# Minimum supply of a subthreshold latch with unequal off-currents

## 1. Premises and statement

A latch consists of two identical static inverters, the output of each driving the input of the other. In each inverter an n-channel transistor joins the output to ground, and a p-channel transistor joins it to the supply $V_{DD}>0$. Voltages are measured from ground. The thermal voltage is $v_t=k_BT/q_e$, where $q_e$ is the elementary charge.

**Premise 1.** At every bias between the rails the transistors obey the subthreshold law

$$I_N=I_{N0}\,e^{V_{GS}/(nv_t)}\left(1-e^{-V_{DS}/v_t}\right),\qquad I_P=I_{P0}\,e^{V_{SG}/(nv_t)}\left(1-e^{-V_{SD}/v_t}\right).\tag{1}$$

Both currents are counted positive in the direction from supply to ground.

**Premise 2.** The two transistor types have the same slope factor $n\ge1$ and the same temperature. The prefactors $I_{N0}$ and $I_{P0}$ are positive and independent of the terminal voltages. Their ratio $K=I_{N0}/I_{P0}$ is the n-to-p off-current ratio, that is, the ratio of the currents at zero gate drive and equal drain bias.

**Premise 3.** The circuit is static and free of noise, and no current flows into gates, bodies or an external load.

**Definition.** A rest state is a pair of node voltages that satisfies the current balance of both inverters. It is called stable if repeated passage round the loop carries a small displacement back to it. The latch is bistable if it has two stable rest states.

It is to be shown that for small imbalance the latch is bistable for $V_{DD}>V_{\min}$ and not for $V_{DD}\le V_{\min}$, where

$$V_{\min}=v_t\left[2\ln(1+n)+\frac{n(n+2)}{16}(\ln K)^2+O\!\left((\ln K)^4\right)\right].\tag{2}$$

Sections 2 to 5 find the supply at which the state with equal node voltages has unit gain. Section 6 proves that this supply is the onset of bistability and gives a sufficient bound on the imbalance.

## 2. Transfer curve and gain of one inverter

Introduce the dimensionless quantities

$$x=\frac{V_{\rm in}}{v_t},\qquad y=\frac{V_{\rm out}}{v_t},\qquad u=\frac{V_{DD}}{v_t},\qquad \lambda=\ln K .$$

In units of $v_t$, the n-channel device has gate drive $x$ and drain bias $y$, and the p-channel device has gate drive $u-x$ and drain bias $u-y$. By Premise 3 the two currents are equal:

$$K\,e^{x/n}\left(1-e^{-y}\right)=e^{(u-x)/n}\left(1-e^{-(u-y)}\right).$$

Taking logarithms gives

$$\lambda=\frac{u-2x}{n}+\ln\frac{1-e^{-(u-y)}}{1-e^{-y}} .\tag{3}$$

As $y$ runs from $0$ to $u$, the right side falls strictly from $+\infty$ to $-\infty$. Each input therefore fixes a single output $y=f(x)$, with $0<f(x)<u$.

Define $\varphi(z)=1/(e^z-1)$ for $z>0$. Since $\frac{d}{dz}\ln(1-e^{-z})=\varphi(z)$, the differential of (3) at fixed $u$ and $\lambda$ is

$$0=-\frac{2}{n}\,dx-\left[\varphi(y)+\varphi(u-y)\right]dy .$$

The transfer curve is thus strictly decreasing, and the magnitude of its slope, the gain, is

$$G=-f'(x)=\frac{2/n}{\varphi(y)+\varphi(u-y)} .\tag{4}$$

The function $\varphi$ is convex, because $\varphi''(z)=e^z(e^z+1)/(e^z-1)^3>0$. The denominator of (4) is therefore least at $y=u/2$, and the peak gain is

$$G_{\max}=\frac{e^{u/2}-1}{n}.$$

The ratio $K$ does not appear in $G_{\max}$. According to (3), imbalance shifts the transfer curve along the input axis by $-n\lambda/2$ and leaves its shape unchanged.

## 3. The symmetric state of the latch

The rest states are the solutions of $y=f(x)$ and $x=f(y)$. The function $f(x)-x$ is strictly decreasing, positive at $x=0$ and negative at $x=u$. Hence there is a single symmetric state $x=y=p$.

Write $q=u-p$, so that $p$ and $q$ are the drain biases of the n-channel and p-channel devices. Equation (3) becomes

$$\lambda=\frac{q-p}{n}+\ln\frac{1-e^{-q}}{1-e^{-p}} .\tag{5}$$

One passage round the loop multiplies a small displacement from this state by $[f'(p)]^2=G^2$. The state is stable for $G<1$ and unstable for $G>1$. By (4), the boundary $G=1$ is

$$\varphi(p)+\varphi(q)=\frac{2}{n}.\tag{6}$$

Equations (5) and (6) determine $p$ and $q$ at the boundary. Their sum is the critical supply $u_c=p+q$.

## 4. Solution in parametric form

Both terms on the left of (6) are positive. Every solution of (6) can therefore be written as

$$\varphi(p)=\frac{1+s}{n},\qquad \varphi(q)=\frac{1-s}{n},\qquad -1<s<1 .$$

Inverting $\varphi$ by means of $e^z=1+1/\varphi(z)$ gives

$$e^{p}=\frac{n+1+s}{1+s},\qquad e^{q}=\frac{n+1-s}{1-s}.\tag{7}$$

The product of these two expressions is $e^{u_c}$, so

$$u_c=\ln\frac{(n+1)^2-s^2}{1-s^2}.\tag{8}$$

To connect $s$ with the imbalance, note that (7) gives

$$1-e^{-p}=\frac{n}{n+1+s},\qquad 1-e^{-q}=\frac{n}{n+1-s}.$$

With $\ln[(1+z)/(1-z)]=2\operatorname{artanh}z$, the two ingredients of (5) are

$$q-p=2\operatorname{artanh}s-2\operatorname{artanh}\frac{s}{n+1},\qquad \ln\frac{1-e^{-q}}{1-e^{-p}}=2\operatorname{artanh}\frac{s}{n+1}.$$

Substitution in (5) yields

$$\lambda=\frac{2}{n}\operatorname{artanh}s+2\left(1-\frac1n\right)\operatorname{artanh}\frac{s}{n+1}.\tag{9}$$

For $n\ge1$ the right side of (9) is odd in $s$ and rises strictly from $-\infty$ to $+\infty$. Each $K$ therefore fixes a single $s$, and hence a single $u_c$. Three consequences follow.

**(a) Balanced pair.** For $K=1$, $s=0$ and $u_c=2\ln(1+n)$.

**(b) Sign of the penalty.** Equation (8) can be written as $e^{u_c}=1+n(n+2)/(1-s^2)$, which is even in $s$ and increases with $|s|$. Imbalance in either direction raises $u_c$, and $K$ and $1/K$ raise it equally.

**(c) The two sides of $u_c$.** The gain of the symmetric state is continuous in $u$ and equals 1 at the single point $u_c$. As $u\to0$, both $\varphi(p)$ and $\varphi(q)$ diverge, so $G\to0$. Both terms on the right of (5) have the sign of $q-p$, which implies $|q-p|\le n|\lambda|$. As $u\to\infty$, both $p$ and $q$ therefore grow without bound, and $G\to\infty$. It follows that $G<1$ for $u<u_c$ and $G>1$ for $u>u_c$.

## 5. Expansion for small imbalance

Insert $\operatorname{artanh}z=z+z^3/3+O(z^5)$ in (9). The coefficient of $s$ is

$$\frac2n+\frac{2(n-1)}{n(n+1)}=\frac{4}{n+1},$$

and the coefficient of $s^3$ is

$$\frac{2}{3n}\,\frac{(n+1)^3+n-1}{(n+1)^3}=\frac{2(n^2+3n+4)}{3(n+1)^3}.$$

Thus

$$\lambda=\frac{4s}{n+1}+\frac{2(n^2+3n+4)}{3(n+1)^3}\,s^3+O(s^5).\tag{10}$$

To first order $s=(n+1)\lambda/4$. Using this value in the cubic term inverts the series:

$$s=\frac{n+1}{4}\,\lambda-\frac{(n+1)(n^2+3n+4)}{384}\,\lambda^3+O(\lambda^5).\tag{11}$$

Next write (8) as $2\ln(1+n)+\ln[1-s^2/(n+1)^2]-\ln(1-s^2)$ and expand the last two logarithms. Since $(n+1)^2-1=n(n+2)$,

$$u_c=2\ln(1+n)+\frac{n(n+2)}{(n+1)^2}\,s^2+\frac{n(n+2)(n^2+2n+2)}{2(n+1)^4}\,s^4+O(s^6).\tag{12}$$

Now substitute (11). In the term of order $\lambda^2$ the factors $(n+1)^2$ cancel and leave $n(n+2)/16$. The terms of order $\lambda^4$ have the combined coefficient

$$n(n+2)\left[\frac{n^2+2n+2}{512}-\frac{n^2+3n+4}{768}\right]=\frac{n(n+2)(n^2-2)}{1536}.$$

The critical supply is therefore

$$u_c=2\ln(1+n)+\frac{n(n+2)}{16}\,\lambda^2+\frac{n(n+2)(n^2-2)}{1536}\,\lambda^4+O(\lambda^6).\tag{13}$$

**Origin of the quadratic term.** By the expression for $q-p$ in Section 4, the symmetric state lies below half the supply by

$$\varepsilon=\frac{q-p}{2}=\frac{ns}{n+1}+O(s^3)=\frac{n\lambda}{4}+O(\lambda^3).$$

It has thus moved off the peak of the gain at first order in $\lambda$. Let $\Delta u$ be the rise in supply that restores unit gain. Expanding (6) about $p=q=\ln(1+n)$ gives $\varphi'\,\Delta u+\varphi''\varepsilon^2=0$ to leading order, where $\varphi'=-(n+1)/n^2$ and $\varphi''=(n+1)(n+2)/n^3$. Hence $\Delta u=(n+2)\varepsilon^2/n=n(n+2)\lambda^2/16$, in agreement with (13).

## 6. Proof that the critical supply is the onset of bistability

The argument so far concerns the symmetric state. It remains to show that no pair of unequal node voltages is a rest state for $u\le u_c$, and that two stable states exist for $u>u_c$.

### The asymmetric states

Let the node voltages be $p-w$ and $p+w$ with $w>0$. Here $p$ is their mean, and again $q=u-p$. Equation (3), written for each inverter, reads

$$\lambda=\frac{q-p\pm2w}{n}+\ln\frac{1-e^{-q\pm w}}{1-e^{-p\mp w}},\tag{14}$$

where the upper signs belong to the inverter with the high output. Define positive numbers $A$ and $B$ by

$$e^{2A}=\frac{1-e^{-p-w}}{1-e^{-p+w}},\qquad e^{2B}=\frac{1-e^{-q-w}}{1-e^{-q+w}} .$$

The first definition is a linear equation for $e^{-p}$. Its solution gives

$$e^{p}=\frac{\sinh(A+w)}{\sinh A},\qquad 1-e^{-p\mp w}=\frac{e^{\pm A}\sinh w}{\sinh(A+w)},\tag{15}$$

and the same relations hold with $q$ and $B$ in place of $p$ and $A$. The two equations (14) become

$$\lambda=\frac{q-p}{n}+\ln\frac{\sinh(A+w)}{\sinh(B+w)}\pm\left(\frac{2w}{n}-A-B\right).$$

They hold together if the last bracket vanishes and the remaining terms equal $\lambda$. Put $b=w/n$ and $a=b+w=(n+1)b$. The vanishing of the bracket means $A=b+\delta$ and $B=b-\delta$ with $|\delta|<b$. Define

$$t=\frac{\tanh\delta}{\tanh b},\qquad \rho=\frac{\tanh b}{\tanh a},\qquad R=\frac{\sinh a}{\sinh b},$$

so that $|t|<1$ and $0<\rho<1$. The addition theorem gives $\sinh(b\pm\delta)=\sinh b\cosh\delta\,(1\pm t)$ and $\sinh(a\pm\delta)=\sinh a\cosh\delta\,(1\pm\rho t)$. Consequently

$$e^p=R\,\frac{1+\rho t}{1+t},\qquad e^q=R\,\frac{1-\rho t}{1-t},\tag{16}$$

$$u=2\ln R+\ln\frac{1-\rho^2t^2}{1-t^2},\tag{17}$$

$$\lambda=\frac2n\operatorname{artanh}t+2\left(1-\frac1n\right)\operatorname{artanh}(\rho t).\tag{18}$$

The steps are reversible. For given $\lambda$ and $w$, equation (18) fixes a single $t$, and (17) then gives the single supply $u(w)$ at which the nodes can rest a distance $2w$ apart.

As $w\to0$, $R\to n+1$ and $\rho\to1/(n+1)$. Equations (17) and (18) then reduce to (8) and (9), so $t\to s$ and $u(w)\to u_c$. Also $u(w)\ge2\ln R>2w$, so $u(w)$ is unbounded.

### The supply increases with the separation

In this subsection a prime on $R$, $\rho$, $t$ or $u$ denotes $d/dw$ at fixed $\lambda$. Logarithmic differentiation gives

$$\frac{w\rho'}{\rho}=\frac{2b}{\sinh2b}-\frac{2a}{\sinh2a},\qquad \frac{wR'}{R}=a\coth a-b\coth b .$$

Because $z/\sinh z$ decreases and $a>b$, we have $\rho'>0$. Thus $\rho>1/(n+1)$, and comparison of (18) with (9) shows that $|t|\le|s|$.

Differentiating (18) gives

$$t'=-\frac{(n-1)\,t\,(1-t^2)\,\rho'}{1+(n-1)\rho-t^2\rho(\rho+n-1)},$$

and differentiating (17) gives

$$u'=\frac{2R'}{R}-\frac{2\rho\rho't^2}{1-\rho^2t^2}+\frac{2(1-\rho^2)\,t\,t'}{(1-t^2)(1-\rho^2t^2)} .$$

When $t'$ is inserted, the factor $1-\rho^2t^2$ cancels from the sum of the last two terms, and

$$u'=\frac{2R'}{R}-\frac{2\rho'}{\rho}\,\frac{Q}{1-Q},\qquad Q=t^2\,\frac{\rho^2+(n-1)\rho}{1+(n-1)\rho}.\tag{19}$$

Since $\rho<1$, we have $Q\le t^2\le s^2$. Suppose that $s^2\le1/3$. Then $Q/(1-Q)\le1/2$, and (19) gives

$$w\,u'\ge w\left(\frac{2R'}{R}-\frac{\rho'}{\rho}\right)=H(2a)-H(2b),\qquad H(z)=\frac{z\,(2+\cosh z)}{\sinh z}.\tag{20}$$

The function $H$ increases strictly for $z>0$, because

$$\sinh^2\!z\;\frac{dH}{dz}=\sinh z\cosh z+2\sinh z-z-2z\cosh z=\sum_{k=2}^{\infty}\frac{4^k-4k}{(2k+1)!}\,z^{2k+1},$$

and every coefficient of this series is positive. Hence $u'>0$. By (9), the supposition $s^2\le1/3$ is equivalent to

$$|\ln K|\le\lambda_*=\frac2n\operatorname{artanh}\frac{1}{\sqrt3}+2\left(1-\frac1n\right)\operatorname{artanh}\frac{1}{\sqrt3\,(n+1)} .\tag{21}$$

Under this condition $u(w)$ rises strictly from $u_c$ to infinity. There is no asymmetric rest state for $u\le u_c$. For each $u>u_c$ there is a single value of $w$, and so one pair of asymmetric states, related by exchange of the nodes.

### Stability

The rest states are the zeros of $\Phi(x)=f(f(x))-x$, which is positive at $x=0$ and negative at $x=u$. The round-trip map $f(f(x))$ is increasing. Repeated passage round the loop therefore moves $x$ in the direction given by the sign of $\Phi$, without carrying it past a zero.

For $u\le u_c$ there is one zero, and it attracts every starting value. The latch is not bistable.

For $u>u_c$ there are three zeros. At the middle one, the symmetric state, the slope of $\Phi$ is $G^2-1$, which is positive by consequence (c) of Section 4. The signs of $\Phi$ on the four intervals are therefore $+,-,+,-$. The two outer zeros attract and the middle one repels, so the latch is bistable.

## 7. Result

Under Premises 1 to 3 and the sufficient condition (21), the onset of bistability is $V_{\min}=v_tu_c$, with $u_c$ given by (8) and (9). By (13), to second order in $\ln K$,

$$\boxed{V_{\min}=v_t\left[2\ln(1+n)+\frac{n(n+2)}{16}(\ln K)^2\right]}$$

and the remainder is of order $(\ln K)^4$, as stated in (2). The first term is the onset for a balanced pair, and the second is the imbalance penalty.

## 8. Numerical illustration

Take a model bulk-silicon transistor pair that obeys Premises 1 to 3, with the given values $T$ = 398 K, $n$ = 1.6 and $K$ = 1.8. The results below are those of this model.

**Scales.** The thermal voltage is $v_t$ = 34.30 mV, and $\ln K$ = 0.5878.

**Range.** Equation (21) gives $\lambda_*$ = 0.992, which admits ratios $K$ from 0.371 to 2.70. The given ratio lies inside this range.

**Second-order formula.** The coefficient $n(n+2)/16$ is 0.360, and the two terms are as follows.

| Contribution | In units of $v_t$ | In mV |
|---|---|---|
| Balanced onset, $2\ln(1+n)$ | 1.9110 | 65.54 |
| Imbalance penalty, $n(n+2)(\ln K)^2/16$ | 0.1244 | 4.27 |
| Sum | 2.0354 | 69.81 |

**Comparison with the parametric solution.** The root of (9) is $s$ = 0.3670. Equation (8) then gives $u_c$ = 2.0356, or 69.814 mV. This exceeds the second-order value by 0.0059 mV, which is less than one percent of the penalty.

The ratio $K$ is varied in the figure, which compares the critical supply $v_tu_c$ from (8) and (9) with the second-order formula at fixed $T$ = 398 K and $n$ = 1.6. On the logarithmic axis both curves are symmetric about their minimum of 65.5 mV at $K=1$, and they nearly coincide between the marked limits $K$ = 0.371 and 2.70, where (21) guarantees that the critical supply is the onset of bistability. Well outside these limits the second-order formula overestimates the critical supply.

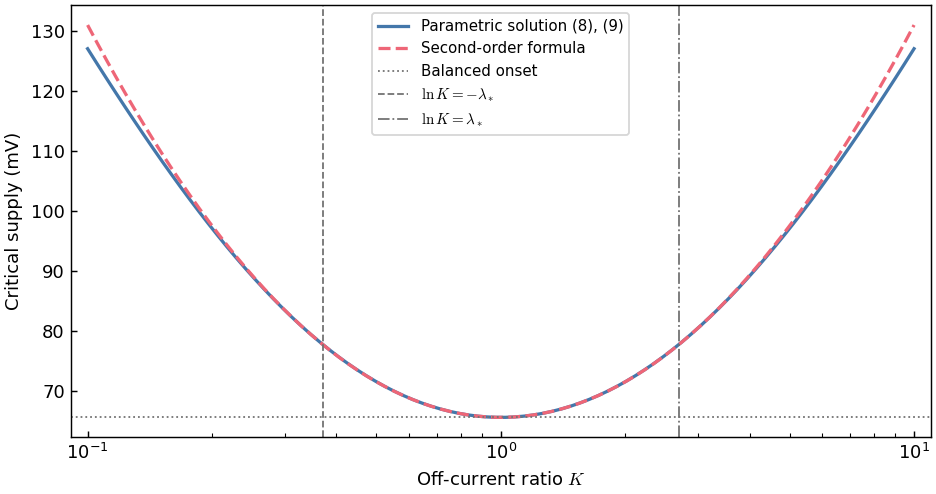

**State at the onset.** By (7), both nodes sit at 26.6 mV, below the half-supply of 34.9 mV. The gain there is 1, while the peak gain of the inverter is already $G_{\max}$ = 1.104.

**State above the onset.** For node voltages that differ by a given 30 mV, equations (16) to (18) require a supply of 74.2 mV. The nodes then rest at 14.7 mV and 44.7 mV. The product of the two gains from (4) is 0.678, which is below 1, as for a stable state.

To second order in $\ln K$, the imbalance raises the onset of bistability from 65.5 mV to **$V_{\min}$ = 69.8 mV**, a penalty of 4.27 mV, or 6.5 percent.